\section*{Margin comments on the responsivity of a waveguide photodiode with competing loss}

\paragraph{The wavelength.}
A short germanium waveguide diode is illuminated at the vacuum wavelength $\lambda=1600$~nm, where the photon energy is 0.775~eV. The compiled gaps of bulk Ge at room temperature are 0.66~eV for the fundamental gap (Wing 2021) and 0.8~eV for the direct gap (Waroquiers 2013). The photon exceeds the first but falls short of the second by 25~meV, so the wavelength lies beyond the direct edge at 1.55~$\mu$m. We treat the absorption coefficient $\alpha$ there as an unknown, to be inferred together with the coupling efficiency and the parasitic loss.

\paragraph{The premises.}
A silicon waveguide brings the steady power $P_0$ to a detector section of length $L$ and uniform cross-section. A fraction $\eta_c$ enters a single mode of that section. The rest is lost and gives neither current nor light at the far end. Nothing is reflected at either end. Loss coefficients refer to power, not to field amplitude, and do not depend on the power. The absorption $\alpha$ creates one electron--hole pair per photon, and each pair sends one elementary charge $q$ round the external circuit. Every process that takes power from the mode without making a pair is counted in the modal coefficient $\alpha_p$. The responsivity is $R=I/P_0$, where $I$ is the current with the dark current subtracted.

\paragraph{What the confinement factor has to mean.}
Let $\mathbf E$ be the peak field of the mode at angular frequency $\omega$, and let $n+in''$ be the uniform complex index of the absorber, with $n''$ describing pair generation. Then $\alpha=2\omega n''/c$, and the mean power absorbed per volume is $\omega\varepsilon_0nn''|\mathbf E|^2=\alpha nc\varepsilon_0|\mathbf E|^2/2$. Integrating over the absorber's cross-section gives a useful loss per length $aP$, where $P$ is the power in the mode and
\begin{equation}
a=\Gamma\alpha,\qquad
\Gamma=\frac{nc\varepsilon_0}{2P}\int_{\mathrm{Ge}}|\mathbf E|^2\,d^2r .
\label{eq:gamma}
\end{equation}
For the model diode we assume $\Gamma=0.7$, with an assumed relative standard uncertainty of 5\,\%.

\paragraph{Where the branching ratio comes from.}
Both losses drain the same mode. With $\kappa=a+\alpha_p$, the power obeys $dP/dz=-\kappa P$, so $P(z)=\eta_cP_0e^{-\kappa z}$. A slice $dz$ creates $aP\,dz/(hc/\lambda)$ pairs per unit time. Hence
\begin{equation}
R=R_0\,\eta_c\int_0^L a\,e^{-\kappa z}\,dz
=\frac{q\lambda}{hc}\,\eta_c\,
\frac{\Gamma\alpha}{\Gamma\alpha+\alpha_p}
\left[1-e^{-(\Gamma\alpha+\alpha_p)L}\right],
\label{eq:resp}
\end{equation}
with $R_0=q\lambda/(hc)=1.29$~A/W. The bracket is the fraction of the launched light that leaves the mode within $L$, and $a/\kappa$ is the share of this fraction that makes current. For a short diode,
\begin{equation}
R=R_0\,\eta_c\,aL\left[1-\tfrac12\kappa L+O(\kappa^2L^2)\right].
\label{eq:short}
\end{equation}
The initial slope of $R(L)$ does not contain $\alpha_p$, which first appears in the curvature.

\paragraph{What a series of lengths cannot tell.}
Equation~\eqref{eq:resp} has the form
\begin{equation}
R=R_0A\left(1-e^{-\kappa L}\right),\qquad A=\eta_c\,\frac{a}{\kappa}.
\label{eq:two}
\end{equation}
Three unknowns enter through two combinations. Given $A$ and $\kappa$, any $\eta_c$ between $A$ and 1 yields the same curve if we put
\begin{equation}
a=\frac{\kappa A}{\eta_c},\qquad
\alpha_p=\kappa\left(1-\frac{A}{\eta_c}\right).
\label{eq:family}
\end{equation}
Further responsivities, at whatever lengths, therefore cannot separate poor coupling from parasitic loss. They confine $a$ to the interval from $\kappa A$ to $\kappa$.

\paragraph{A second kind of reading.}
Let each diode end in an output waveguide, through a junction that is the mirror image of the entrance. In linear, reciprocal media the power transfer between two modes is the same in both directions. The exit thus passes the fraction $\eta_c$ as well, and the transmission from waveguide to waveguide is
\begin{equation}
T=\eta_c^2\,e^{-\kappa L}.
\label{eq:trans}
\end{equation}
It contains $\eta_c$ without the factor $a/\kappa$, and so selects one member of the family~\eqref{eq:family}.

\paragraph{The data and the problem.}
The following readings are made up for this exercise and rounded as data are. They belong to two diodes that differ in length alone, with lengths $\ell$ and $2\ell$.
\begin{center}
\begin{tabular}{cccc}
\hline
diode $j$ & length ($\mu$m) & $R_j$ (A/W) & $T_j$\\
\hline
1 & 10 & 0.286 & 0.387\\
2 & 20 & 0.455 & 0.236\\
\hline
\end{tabular}
\end{center}
Each of the four readings has an independent relative standard error $\sigma=1\,\%$, rounding included. Lengths and wavelength are taken as free of error. The task is to find $\eta_c$, $a$, $\alpha_p$ and $\alpha$ with their uncertainties. The answers describe the model diode and are not measured properties of germanium.

\paragraph{Three readings suffice.}
Write $u=\kappa\ell$ and $x=e^{-u}$. By Eq.~\eqref{eq:two}, $R_2/R_1=(1-x^2)/(1-x)=1+x$, a ratio from which $A$ has dropped out. The readings $R_1$, $R_2$ and $T_1$ then give
\begin{equation}
x=\frac{R_2}{R_1}-1,\qquad
u=-\ln x,\qquad
A=\frac{R_1}{R_0(1-x)},\qquad
\eta_c=\sqrt{\frac{T_1}{x}},
\label{eq:inverse}
\end{equation}
and Eq.~\eqref{eq:family} supplies $a$ and $\alpha_p$. A solution with positive attenuation needs $1<R_2/R_1<2$. It has $\alpha_p\ge0$ and a passive junction if $A\le\eta_c\le1$. The data meet both conditions.

The responsivities give $x=0.591$, $A=0.542$ and a value of $u$ that we call $u_R=0.526$. The first diode is thus shorter than the attenuation length $1/\kappa$, with $\kappa=526$~cm$^{-1}$. At this stage $a$ could lie anywhere between 285 and 526~cm$^{-1}$. The transmission fixes $\eta_c=0.809$, whence $a=352$~cm$^{-1}$ and $\alpha_p=174$~cm$^{-1}$.

\paragraph{How the errors enter.}
Let $\xi_1,\xi_2,\xi_3,\xi_4$ be the relative errors of $R_1,R_2,T_1,T_2$. We work to first order in them, so that a quantity with the error $\sum_ic_i\xi_i$ has the variance $\sigma^2\sum_ic_i^2$. From Eq.~\eqref{eq:inverse}, $\delta x=(1+x)(\xi_2-\xi_1)$ and $\delta u=-\delta x/x$. Therefore
\begin{equation}
\delta u=g\,(\xi_1-\xi_2),\qquad
g=1+e^{u},\qquad
\frac{\delta\eta_c}{\eta_c}=\frac{\xi_3+\delta u}{2}.
\label{eq:du}
\end{equation}
The amplification factor is $g=2.69$ at $u=u_R$. The standard errors follow as
\begin{equation}
\frac{\sigma_\kappa}{\kappa}=\sqrt2\,\sigma\,\frac{1+e^u}{u},\qquad
\frac{\sigma_\eta}{\eta_c}=\frac{\sigma}{2}\sqrt{1+2g^2},
\label{eq:sk}
\end{equation}
which amount to 7.2\,\% and 2.0\,\%.

\paragraph{Why the useful absorption escapes the amplification.}
The errors of $\kappa$, $A$ and $\eta_c$ are correlated through $u$, so they cannot be added in quadrature in $a=\kappa A/\eta_c$. We first eliminate $\eta_c$ between Eqs.~\eqref{eq:resp} and~\eqref{eq:trans}. For a diode of any length this gives
\begin{equation}
a=\frac{R}{R_0L\sqrt T}\;\frac{\kappa L/2}{\sinh(\kappa L/2)}.
\label{eq:a}
\end{equation}
The last factor is even in $\kappa L$. The term $-\kappa L/2$ of Eq.~\eqref{eq:short} has cancelled against the same term in $\sqrt T$. Logarithmic differentiation at $L=\ell$ yields
\begin{equation}
\frac{\delta a}{a}=\xi_1-\frac{\xi_3}{2}+b(u)\,\delta u,\qquad
b(u)=\frac1u-\frac12\coth\frac u2=-\frac{u}{12}+O(u^3).
\label{eq:da}
\end{equation}
Here $b=-0.0436$. Inserting $\delta u$ from Eq.~\eqref{eq:du} and collecting the coefficients of each $\xi_i$, we find
\begin{equation}
\frac{\sigma_a}{a}=\sigma\sqrt{(1+gb)^2+(gb)^2+\tfrac14},
\label{eq:sa}
\end{equation}
or 1.0\,\%. The part $a$ is better determined than the sum $\kappa$ to which it belongs.

\paragraph{The parasitic loss inherits the error of the sum.}
Since $\alpha_p=u/\ell-a$, its error is $\delta u/\ell-\delta a$. With $K=g\,(1/\ell-ab)$,
\begin{equation}
\delta\alpha_p=(K-a)\,\xi_1-K\xi_2+\frac a2\,\xi_3,\qquad
\sigma_p=\sigma\sqrt{(K-a)^2+K^2+\frac{a^2}{4}}.
\label{eq:sp}
\end{equation}
This gives $\sigma_p=36$~cm$^{-1}$, within a tenth of $\sigma_\kappa=38$~cm$^{-1}$. The same absolute error now rests on a smaller quantity and is 21\,\% of $\alpha_p$.

\paragraph{Whether another length would help.}
For $u\to0$ the relative error of $\kappa$ in Eq.~\eqref{eq:sk} grows as $2\sqrt2\,\sigma/u$, because $R(L)$ approaches a straight line. For large $u$ it grows as $e^u/u$, because both diodes approach the plateau. The derivative of $(1+e^u)/u$ vanishes where
\begin{equation}
(u-1)\,e^u=1 .
\label{eq:opt}
\end{equation}
The left side increases for $u>0$, so there is a single root, $u_*=1.28$. With the $\kappa$ found above, it corresponds to $\ell=24$~$\mu$m. The error there is $\sqrt2\,\sigma e^{u_*}$, or 5.1\,\%. No pair of responsivities at lengths $\ell$ and $2\ell$ does better at this $\sigma$.

\paragraph{What the fourth reading adds.}
The transmissions give a value of $u$ of their own, $u_T=\ln(T_1/T_2)=0.495$. Its error is $\xi_3-\xi_4$, without the factor $g$. To use all four readings, we minimise $\chi^2=\sum_ir_i^2/\sigma^2$, where $r_i$ is the logarithm of a reading minus that of its model value. For each pair we write
\begin{equation}
r_1^2+r_2^2=\tfrac12(r_1+r_2)^2+\tfrac12(r_1-r_2)^2,
\end{equation}
and likewise for $r_3$ and $r_4$. The differences contain neither $A$ nor $\eta_c$. At any $u$, the two sums are made zero by
\begin{equation}
A^2=\frac{R_1R_2}{R_0^2\,(1-e^{-u})(1-e^{-2u})},\qquad
\eta_c^4=T_1T_2\,e^{3u}.
\label{eq:sums}
\end{equation}
There remain $r_3-r_4=u_T-u$ and $r_2-r_1=\ln(R_2/R_1)-\ln(1+e^{-u})$. To first order about $u_R$ the latter equals $(u-u_R)/g$, with $g$ taken at $u_R$. Thus
\begin{equation}
\chi^2=\frac{1}{2\sigma^2}\left[\frac{(u-u_R)^2}{g^2}+(u-u_T)^2\right],
\end{equation}
and the position of the minimum, its variance and the minimum itself are
\begin{equation}
\hat u=\frac{u_R+g^2u_T}{1+g^2},\qquad
\sigma_u^2=\frac{2\sigma^2g^2}{1+g^2},\qquad
\chi^2_{\min}=\frac{(u_R-u_T)^2}{2\sigma^2(1+g^2)}.
\label{eq:fit}
\end{equation}
We obtain $\hat u=0.498\pm0.013$ and $\chi^2_{\min}=0.6$. Four readings and three parameters leave one degree of freedom, for which the expected value is 1. The two estimates of $u$ agree within the standard error of their difference, so the data are consistent with one attenuation coefficient for both current and transmitted light.

\paragraph{The errors of the combined result.}
With Eq.~\eqref{eq:sums}, $a=\kappa A/\eta_c$ becomes the geometric mean of the two values that Eq.~\eqref{eq:a} gives for the two diodes at $\kappa=\hat u/\ell$. Hence
\begin{equation}
\frac{\delta a}{a}=\frac{\xi_1+\xi_2}{2}-\frac{\xi_3+\xi_4}{4}+\bar b\,\delta\hat u,
\qquad
\frac{\delta\eta_c}{\eta_c}=\frac{\xi_3+\xi_4}{4}+\frac34\,\delta\hat u,
\end{equation}
where $\bar b=\tfrac12b(\hat u)+b(2\hat u)=-0.102$. The error $\delta\hat u$ is built from the differences $\xi_1-\xi_2$ and $\xi_3-\xi_4$. These are uncorrelated with the sums, because all four variances are equal. It follows that $\sigma_\kappa=\sigma_u/\ell$ and
\begin{equation}
\begin{aligned}
(\sigma_\eta/\eta_c)^2&=\tfrac18\sigma^2+\tfrac{9}{16}\sigma_u^2,\\
(\sigma_a/a)^2&=\tfrac58\sigma^2+\bar b^2\sigma_u^2,\\
\sigma_p^2&=\tfrac58a^2\sigma^2+(1/\ell-a\bar b)^2\sigma_u^2 .
\end{aligned}
\label{eq:errors}
\end{equation}
The two solutions, with their standard errors, are as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
 & three readings & four readings\\
\hline
$\eta_c$ & $0.809\pm0.016$ & $0.799\pm0.008$\\
$\kappa$ (cm$^{-1}$) & $526\pm38$ & $498\pm13$\\
$a$ (cm$^{-1}$) & $352.2\pm3.6$ & $350.4\pm2.8$\\
$\alpha_p$ (cm$^{-1}$) & $174\pm36$ & $148\pm14$\\
\hline
\end{tabular}
\end{center}
The fourth reading cuts the error of the parasitic loss by more than half.

\paragraph{Errors that the fit cannot see.}
The readings depend on $\Gamma$ and $\alpha$ through their product. The assumed $\Gamma$ therefore affects no entry of the table, but it enters $\alpha=a/\Gamma$, with
\begin{equation}
(\sigma_\alpha/\alpha)^2=(\sigma_a/a)^2+(\sigma_\Gamma/\Gamma)^2 .
\end{equation}
The four readings give $\alpha=(501\pm25)$~cm$^{-1}$, and the uncertainty of $\Gamma$ supplies more than nine tenths of the variance.

A wrong calibration of $P_0$ multiplies all four readings by a common factor $1+s$. The ratios, and with them $\hat u$ and $\chi^2_{\min}$, stay unchanged. By Eq.~\eqref{eq:sums}, $A$ is multiplied by $1+s$, while $\eta_c$ and $a$ are multiplied by $\sqrt{1+s}$. For an assumed $s=4\,\%$, the inferred $\alpha_p$ drops by $a(\sqrt{1+s}-1)=6.9$~cm$^{-1}$ with no change in the quality of the fit.

\paragraph{Where the light goes.}
For the shorter diode, the fitted parameters divide $P_0$ into four parts:
\begin{equation}
1=(1-\eta_c)+\eta_c\frac{a}{\kappa}\left(1-e^{-\hat u}\right)
+\eta_c\frac{\alpha_p}{\kappa}\left(1-e^{-\hat u}\right)+\eta_ce^{-\hat u}.
\end{equation}
In this order, 20.1\,\% is lost at the entrance, 22.0\,\% makes current, 9.3\,\% goes to parasitic loss, and 48.5\,\% reaches the far end. The last part is the largest, and a longer diode converts the share $a/\kappa=0.703$ of it at most. The responsivity therefore saturates at $R_0A=0.725$~A/W, whereas the same coupling without parasitic loss would allow $R_0\eta_c=1.03$~A/W. Reading the same curve $R(L)$ with $\alpha_p=0$ would fit it equally well, but would return a coupling efficiency of 0.562 and an absorption coefficient too large by the factor $\kappa/a=1.42$.

The plot below shows the two measured responsivities of the exercise with the fitted $R(L)$, for $\eta_c=0.799$, $a=350$~cm$^{-1}$ and $\alpha_p=148$~cm$^{-1}$, and the curve that the same $\eta_c$ and $a$ would give without parasitic loss. Both start with the slope $R_0\eta_ca$, but the parasitic loss bends the fitted curve over sooner, towards $R_0A$ instead of $R_0\eta_c$. Both diodes lie well below this plateau, so its height is inferred from the curvature of $R(L)$.

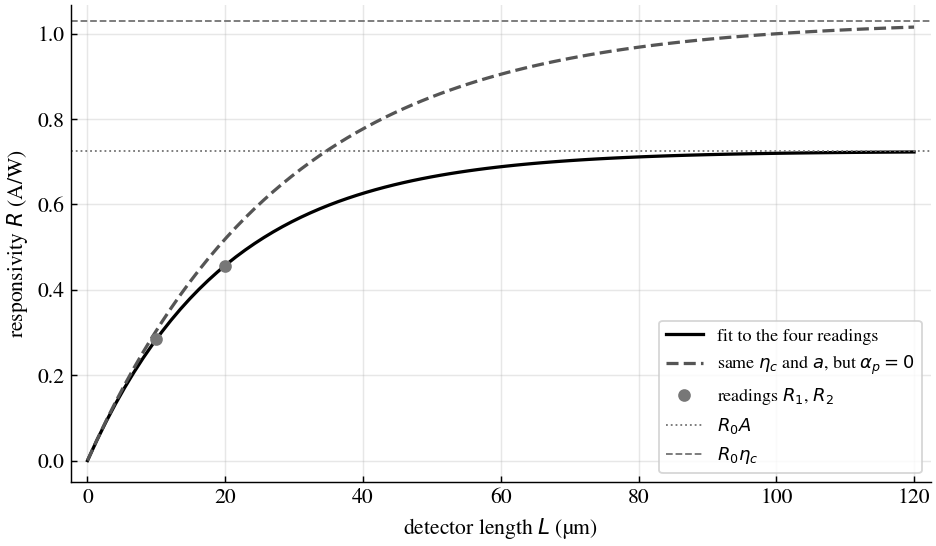

